# When does a consumed inhibitor make a film grow faster at the bottom of a trench?

**Question.** In chemical vapour deposition the precursor is used up on its way down a trench, so I expect slower growth at the bottom than at the mouth. Suppose I add an inhibitor, say ammonia during the growth of HfB₂, so that the rate becomes $R=kc/(1+KI)$, with $c$ the precursor concentration and $I$ the inhibitor concentration. The inhibitor is consumed on the walls too. What condition on the two Thiele moduli makes growth superconformal, meaning faster at the bottom? Which rate belongs in the precursor's modulus, and what is left of the condition when the moduli are not small?

## Answer

For small Thiele moduli $\phi_p$ (precursor) and $\phi_i$ (inhibitor), the bottom grows faster than the mouth if

$$\phi_i^2\,\frac{KI_0}{1+KI_0}>\phi_p^2 . \tag{1}$$

Here $I_0$ is the inhibitor concentration at the mouth. Each modulus is built on the consumption rate of its species at the mouth, which for the precursor is the *inhibited* rate. In the model below, (1) remains a necessary condition for moduli of any size.

### 1. Premises

1. **Geometry.** The trench has parallel walls a distance $w$ apart, a flat floor at depth $L$, and no ends along its length. The depth $x$ is measured from the mouth. The temperature is uniform.
2. **Transport.** The number densities $c(x)$ and $I(x)$ are non-negative and are taken as uniform across the width. The two species diffuse independently, with constant coefficients $D_p$ and $D_i$. There is no convection and no gas-phase reaction.
3. **Steady state.** The concentrations and the surface coverage are stationary, and the geometry is held fixed. The results therefore compare instantaneous growth rates in a parallel-walled trench.
4. **Mouth.** The reactor maintains $c(0)=c_0>0$ and $I(0)=I_0>0$.
5. **Surface.** Walls and floor carry one kind of site, a fraction $\theta$ of which holds inhibitor. Per unit area, the inhibitor adsorbs at the rate $k_aI(1-\theta)$, desorbs at the rate $k_d\theta$, and is consumed irreversibly at the rate $k_r\theta$, which frees the site. The precursor reacts on free sites at the rate $kc(1-\theta)$ and blocks none itself. The rate constants are positive unless stated otherwise.
6. **Film.** Each reacting precursor molecule adds the same volume of film. The inhibitor adds none, and the reaction products take no further part.

By premise 6 the growth velocity is proportional to the precursor consumption rate $R$. Define the bottom-to-mouth ratio

$$S=\frac{R(L)}{R(0)} ,$$

so that superconformal growth means $S>1$.

### 2. Rate laws and transport equations

In the steady state adsorption balances desorption plus consumption, $k_aI(1-\theta)=(k_d+k_r)\theta$. Solving for the coverage gives

$$\theta=\frac{KI}{1+KI},\qquad K=\frac{k_a}{k_d+k_r}. \tag{2}$$

Since $1-\theta=1/(1+KI)$, the consumption rates of precursor and inhibitor per unit area are

$$R=\frac{kc}{1+KI},\qquad R_i=\frac{k_rKI}{1+KI}. \tag{3}$$

The first is the rate law of the question.

Now take a slice of thickness $dx$. Per unit length of trench it has a cross-section $w$ and a wall area $2\,dx$. The diffusive flow of precursor through the cross-section is $-wD_p\,dc/dx$, and its decrease across the slice equals the wall loss $2R\,dx$. The same holds for the inhibitor, so

$$wD_p\frac{d^2c}{dx^2}=2R,\qquad wD_i\frac{d^2I}{dx^2}=2R_i . \tag{4}$$

At the floor the arriving flux equals the rate of consumption there: $-D_p\,dc/dx=R$ and $-D_i\,dI/dx=R_i$ at $x=L$.

Introduce the scaled quantities

$$\xi=\frac xL,\quad u=\frac{c}{c_0},\quad v=\frac{I}{I_0},\quad \varepsilon=\frac{w}{2L},\quad \theta_0=\frac{KI_0}{1+KI_0}.$$

The number $\varepsilon$ is the ratio of floor area to wall area, and $\theta_0$ is the coverage at the mouth. Dividing the rates (3) by their mouth values $R_0$ and $R_{i0}$ gives

$$r=\frac{R}{R_0}=\frac ug,\qquad s=\frac{R_i}{R_{i0}}=\frac{\theta}{\theta_0}=\frac vg,\qquad g=\frac{1+KI}{1+KI_0}=1-\theta_0+\theta_0v . \tag{5}$$

With primes denoting $d/d\xi$, the balances (4) and their boundary conditions become

$$\begin{aligned}u''&=\phi_p^2\,r, & u(0)&=1, & u'(1)&=-\varepsilon\phi_p^2\,r(1),\\ v''&=\phi_i^2\,s, & v(0)&=1, & v'(1)&=-\varepsilon\phi_i^2\,s(1).\end{aligned} \tag{6}$$

The coefficients that appear are the squared Thiele moduli,

$$\phi_p^2=\frac{2L^2R_0}{wD_pc_0}=\frac{2kL^2}{wD_p(1+KI_0)},\qquad \phi_i^2=\frac{2L^2R_{i0}}{wD_iI_0}=\frac{2k_rKL^2}{wD_i(1+KI_0)}. \tag{7}$$

The inhibited rate enters $\phi_p$ because $r$ is normalised to one at the mouth. The quantity sought is $S=r(1)$.

### 3. Integral form and bounds

Both lines of (6) have the structure $-y''=f$ with $y(0)=0$ and $y'(1)=\varepsilon f(1)$, where $y$ is $1-u$ or $1-v$. One integration, from $\xi$ to the floor, gives

$$y'(\xi)=\int_\xi^1 f(\eta)\,d\eta+\varepsilon f(1).$$

A second integration, from the mouth to $\xi$, followed by an exchange of the order of integration, gives $y=G[f]$, with

$$G[f](\xi)=\int_0^1\min(\xi,\eta)\,f(\eta)\,d\eta+\varepsilon\,\xi f(1). \tag{8}$$

Thus (6) is equivalent to

$$u=1-\phi_p^2\,G[r],\qquad v=1-\phi_i^2\,G[s]. \tag{9}$$

The operator $G$ is linear and has non-negative weights, so $f_1\le f_2$ implies $G[f_1]\le G[f_2]$. For uniform consumption it gives the profile

$$h(\xi)=G[1]=(1+\varepsilon)\xi-\tfrac12\xi^2,\qquad h_1=h(1)=\tfrac12+\varepsilon ,$$

which increases from the mouth to the floor.

Because $r$ and $s$ are non-negative, (9) gives $u\le1$ and $v\le1$. It follows that $1-\theta_0\le g\le1$, and hence $r\le1/(1-\theta_0)$. Also $g-v=(1-\theta_0)(1-v)\ge0$, so $s\le1$. Putting these upper bounds back into (9) yields

$$0\le1-u\le\frac{\phi_p^2\,h}{1-\theta_0},\qquad 0\le1-v\le\phi_i^2\,h . \tag{10}$$

### 4. Small moduli: the criterion

Let both moduli become small at fixed $\theta_0$, fixed $\varepsilon$ and fixed ratio $\phi_i/\phi_p$. Write $O(\phi^{2n})$ for terms bounded by a constant times $(\phi_p^2+\phi_i^2)^n$.

By (10), $u$ and $v$ differ from one by $O(\phi^2)$, and by (5) so do $r$ and $s$. Replacing $r$ and $s$ by one in (9) therefore makes an error $O(\phi^4)$:

$$u=1-\phi_p^2h+O(\phi^4),\qquad v=1-\phi_i^2h+O(\phi^4).$$

The two species are depleted with the same profile $h$ and with different amplitudes. The denominator of the rate is

$$g=1-\theta_0(1-v)=1-\theta_0\phi_i^2h+O(\phi^4).$$

Expanding the quotient $r=u/g$ gives

$$r(\xi)=1+\Delta\,h(\xi)+O(\phi^4),\qquad \Delta=\theta_0\phi_i^2-\phi_p^2 , \tag{11}$$

and at the floor

$$\boxed{S=1+\left(\frac12+\frac{w}{2L}\right)\left(\phi_i^2\,\frac{KI_0}{1+KI_0}-\phi_p^2\right)+O(\phi^4)} \tag{12}$$

If $\Delta\ne0$, the term of order $\phi^2$ exceeds the remainder once the moduli are small enough, so $S-1$ has the sign of $\Delta$. The condition $\Delta>0$ is the criterion (1). Consumption on the floor changes the size of $S-1$ through $\varepsilon$ and leaves this condition unchanged.

The factor $\theta_0$ is the magnitude of the reaction order in the inhibitor. From (3),

$$\frac{\partial\ln R}{\partial\ln c}=1,\qquad \frac{\partial\ln R}{\partial\ln I}=-\theta .$$

A fractional loss $\phi_p^2h$ of precursor thus lowers the rate by that same fraction, while a fractional loss $\phi_i^2h$ of inhibitor raises it by $\theta_0\phi_i^2h$. The criterion says that the gain exceeds the loss.

### 5. The next order and the borderline case

At $\Delta=0$ the first-order term vanishes, and the next order decides. Define $z=u-g$, so that $r=1+z/g$. Since $z=(u-1)+\theta_0(1-v)$, equation (9) gives

$$z=G\!\left[\theta_0\phi_i^2\,s-\phi_p^2\,r\right]. \tag{13}$$

The first-order forms of $v$ and $g$ give $s=1-(1-\theta_0)\phi_i^2h+O(\phi^4)$. Inserting this and (11) into (13),

$$z=\Delta\,h-\left[\theta_0(1-\theta_0)\phi_i^4+\phi_p^2\Delta\right]G[h]+O(\phi^6).$$

At the floor, (8) gives

$$h_2=G[h](1)=\int_0^1\eta\,h(\eta)\,d\eta+\varepsilon h_1=\frac5{24}+\frac56\varepsilon+\varepsilon^2 .$$

Multiplying $z$ by $1/g=1+\theta_0\phi_i^2h+O(\phi^4)$ and setting $\xi=1$,

$$S=1+\Delta h_1+\theta_0\phi_i^2\Delta\,h_1^2-\left[\theta_0(1-\theta_0)\phi_i^4+\phi_p^2\Delta\right]h_2+O(\phi^6). \tag{14}$$

For $\Delta=0$ the leading term of $S-1$ is $-\theta_0(1-\theta_0)\phi_i^4h_2$, which is negative. The borderline case is subconformal, so the inequality in (1) has to be strict.

### 6. Moduli of any size

The sign of $S-1$ can also be found without an expansion. Put $\theta_0s=\theta$ and $r=1+z/g$ into (13), and define $q(\xi)=\phi_i^2\theta(\xi)-\phi_p^2$. In differential form, (13) then reads

$$z''-\frac{\phi_p^2}{g}z=-q,\qquad z(0)=0,\qquad z'(1)=\varepsilon\left[q(1)-\frac{\phi_p^2\,z(1)}{g(1)}\right]. \tag{15}$$

Let $\psi$ solve the homogeneous equation $\psi''=(\phi_p^2/g)\psi$ with $\psi(0)=0$ and $\psi'(0)=1$. It starts upwards, and its slope cannot decrease while it is positive. Hence $\psi>0$ for $0<\xi\le1$.

By (15), $(\psi'z-\psi z')'=\psi q$. Integrate from the mouth to the floor. The mouth term vanishes, and the floor condition on $z'$ gives

$$N\,z(1)=\int_0^1\psi q\,d\xi+\varepsilon\psi(1)q(1),\qquad N=\psi'(1)+\frac{\varepsilon\phi_p^2\,\psi(1)}{g(1)} .$$

To find $N$, note from (5) and (6) that $u$ obeys the same homogeneous equation as $\psi$. The Wronskian $\psi'u-\psi u'$ is therefore constant, and it equals one at the mouth. Evaluating it at the floor gives $Nu(1)=1$. Then $Nz(1)=1-g(1)/u(1)=1-1/S$, and so

$$1-\frac1S=M\left(\phi_i^2\langle\theta\rangle-\phi_p^2\right), \tag{16}$$

where

$$M=\int_0^1\psi\,d\xi+\varepsilon\psi(1)>0,\qquad \langle\theta\rangle=\frac1M\left[\int_0^1\psi\,\theta\,d\xi+\varepsilon\psi(1)\,\theta(1)\right].$$

Under premises 1 to 6, for moduli of any size,

$$S>1\quad\Longleftrightarrow\quad\phi_i^2\langle\theta\rangle>\phi_p^2 . \tag{17}$$

This is (1) with the mouth coverage replaced by a mean coverage, taken with positive weights over walls and floor. Bounding that mean gives two conditions that need no solution of (6).

**A necessary condition.** Since $s$ is continuous and non-negative with $s(0)=1$, equation (9) gives $v<1$ at every depth below the mouth. The coverage (2) increases with $I$, so $\langle\theta\rangle<\theta_0$. If (1) fails, (16) therefore gives $S<1$, whatever the size of the moduli.

**A sufficient condition.** By (10), $v\ge v_*=1-h_1\phi_i^2$ throughout the trench. If $v_*>0$, the coverage is everywhere at least its value at $v_*$, and growth is superconformal when

$$\phi_i^2\,\theta_*>\phi_p^2,\qquad \theta_*=\frac{KI_0v_*}{1+KI_0v_*}. \tag{18}$$

As $\phi_i\to0$, $\theta_*$ tends to $\theta_0$, and the sufficient condition merges with the necessary one.

### 7. What the criterion demands of the inhibitor

By (7), the ratio of the squared moduli is independent of the two mouth concentrations:

$$\rho=\frac{\phi_i^2}{\phi_p^2}=\frac{k_rK\,D_p}{k\,D_i}.$$

The criterion is $\rho\theta_0>1$. Since $\theta_0<1$, it is equivalent to

$$\rho>1\qquad\text{and}\qquad KI_0>\frac1{\rho-1}. \tag{19}$$

If $\rho\le1$, no inhibitor concentration makes growth superconformal.

For $\rho>1$ there is a best concentration at first order. Let $\phi_0^2=2kL^2/(wD_p)$ be the squared modulus without inhibitor, so that $\phi_p^2=(1-\theta_0)\phi_0^2$. The first-order term of (12) is then $h_1\phi_0^2(1-\theta_0)(\rho\theta_0-1)$. This parabola in $\theta_0$ vanishes at $1/\rho$ and at $1$. Its maximum lies midway between them, at $\theta_0=(\rho+1)/(2\rho)$, that is, at $KI_0=(\rho+1)/(\rho-1)$.

Consumption of the inhibitor is essential. For $k_r=0$ we have $\phi_i=0$ and $v=g=1$, so $u''=\phi_p^2u$. The solution that meets the floor condition is proportional to $\cosh[\phi_p(1-\xi)]+\varepsilon\phi_p\sinh[\phi_p(1-\xi)]$, which gives

$$S=\frac1{\cosh\phi_p+\varepsilon\phi_p\sinh\phi_p}<1 . \tag{20}$$

An inhibitor that is not consumed brings $S$ closer to one by lowering $\phi_p$, but cannot raise it above one. With $\phi_0$ in place of $\phi_p$, (20) also covers growth without inhibitor.

### 8. Illustration: a model of HfB₂ growth with ammonia

Add the premise that both gases are ideal and move by Knudsen diffusion, with $D=\gamma wV$. Here $V=\sqrt{8k_BT/(\pi m)}$ is the mean thermal speed of a molecule of mass $m$, and the geometric factor $\gamma$ is the same for both species.

A gas of number density $n$ strikes unit area at the rate $nV/4$. By (3), the probabilities of consumption per collision on an uncovered surface are therefore $\sigma_p=4k/V_p$ and $\sigma_i=4k_rK/V_i$. Equation (7) becomes

$$\phi_p^2=\frac{(1-\theta_0)\,\sigma_p}{2\gamma}\left(\frac Lw\right)^2,\qquad \phi_i^2=\frac{(1-\theta_0)\,\sigma_i}{2\gamma}\left(\frac Lw\right)^2 . \tag{21}$$

The molecular masses cancel, $\rho=\sigma_i/\sigma_p$, and the criterion reads $\theta_0\sigma_i>\sigma_p$.

Take Hf(BH₄)₄ (238 amu) as the precursor and NH₃ (17 amu) as the inhibitor, at 550 K. The trench is 100 nm wide and 1000 nm deep, and the ammonia pressure at the mouth is 0.3 Pa. The following parameters are assumed, so the results belong to the model and are not measured properties of HfB₂ growth:

- geometric factor $\gamma$ = 1;
- precursor reaction probability $\sigma_p$ = 0.004;
- ammonia consumption probability $\sigma_i$ = 0.02;
- adsorption constant per unit pressure $K/(k_BT)$ = 10 Pa⁻¹.

These give $D_p$ = 0.221 cm²/s, $D_i$ = 0.828 cm²/s, $\varepsilon$ = 0.0500 and $KI_0$ = 3. The mouth coverage is $\theta_0$ = 0.750, so the mouth grows at a fraction 0.250 of its uninhibited rate. The squared moduli are $\phi_p^2$ = 0.0500 and $\phi_i^2$ = 0.250.

The left side of (1) is $\theta_0\phi_i^2$ = 0.1875, which exceeds $\phi_p^2$. The sufficient condition (18) holds as well, with $\theta_*$ = 0.721 and $\theta_*\phi_i^2$ = 0.180, so growth in this model is superconformal. The bottom-to-mouth ratio is

- $S$ = 1.0756 from the first-order result (12);
- $S$ = 1.0787 from the second-order result (14);
- $S$ = 1.0785 from integrating (6) numerically upwards from the floor, with the floor values chosen so that $u(0)=v(0)=1$.

In the numerical solution the precursor concentration at the floor is 0.971 of its mouth value, and the ammonia concentration is 0.867 of its mouth value. The loss of ammonia raises the fraction of free sites by the factor $1/g(1)$ = 1.111, which outweighs the loss of precursor. The mean coverage in (17) is $\langle\theta\rangle$ = 0.727, between $\theta_*$ and $\theta_0$.

For the same trench, (20) gives $S$ = 0.899 without ammonia, and $S$ = 0.973 for an inhibitor that has the same mouth coverage but is not consumed. With $\rho$ = 5, condition (19) requires an ammonia pressure above 0.0250 Pa, and the first-order excess $S-1$ is largest at 0.150 Pa.

Over what range of ammonia pressure does the bottom grow faster than the mouth? The plot shows $S$ against the pressure at the mouth for the same trench, with $\sigma_p$ = 0.004, $\sigma_i$ = 0.02 and $K/(k_BT)$ = 10 Pa⁻¹ held fixed: the first-order result crosses one at the threshold (19), and the second-order result at a somewhat higher pressure, as expected of a condition that is only necessary. Both pass through a maximum and fall back towards one as the surface fills and the moduli shrink, whereas with an inhibitor that is not consumed $S$ approaches one from below.

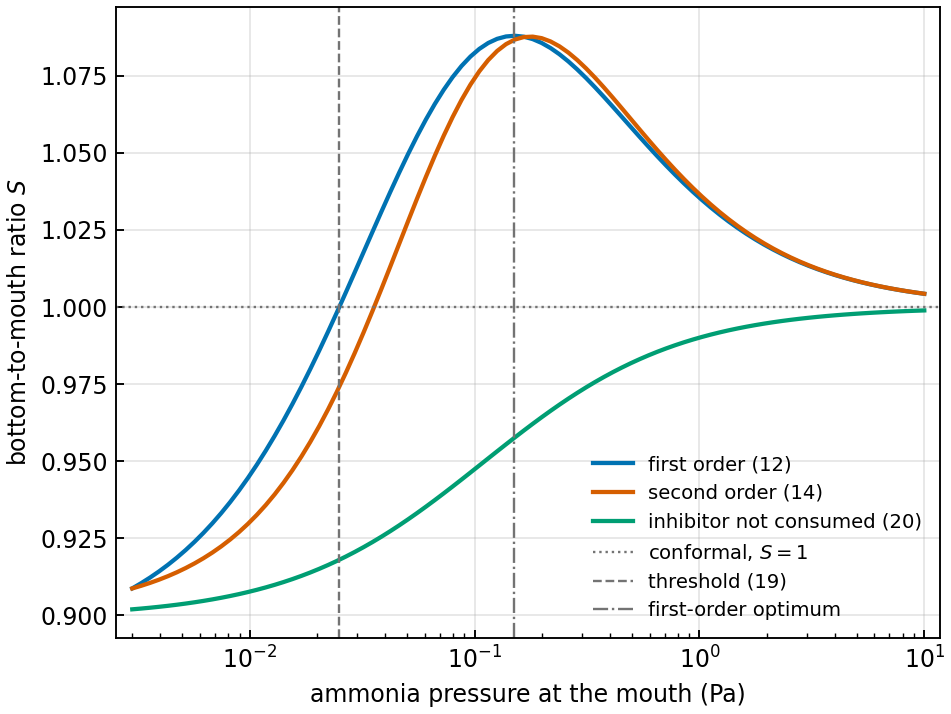

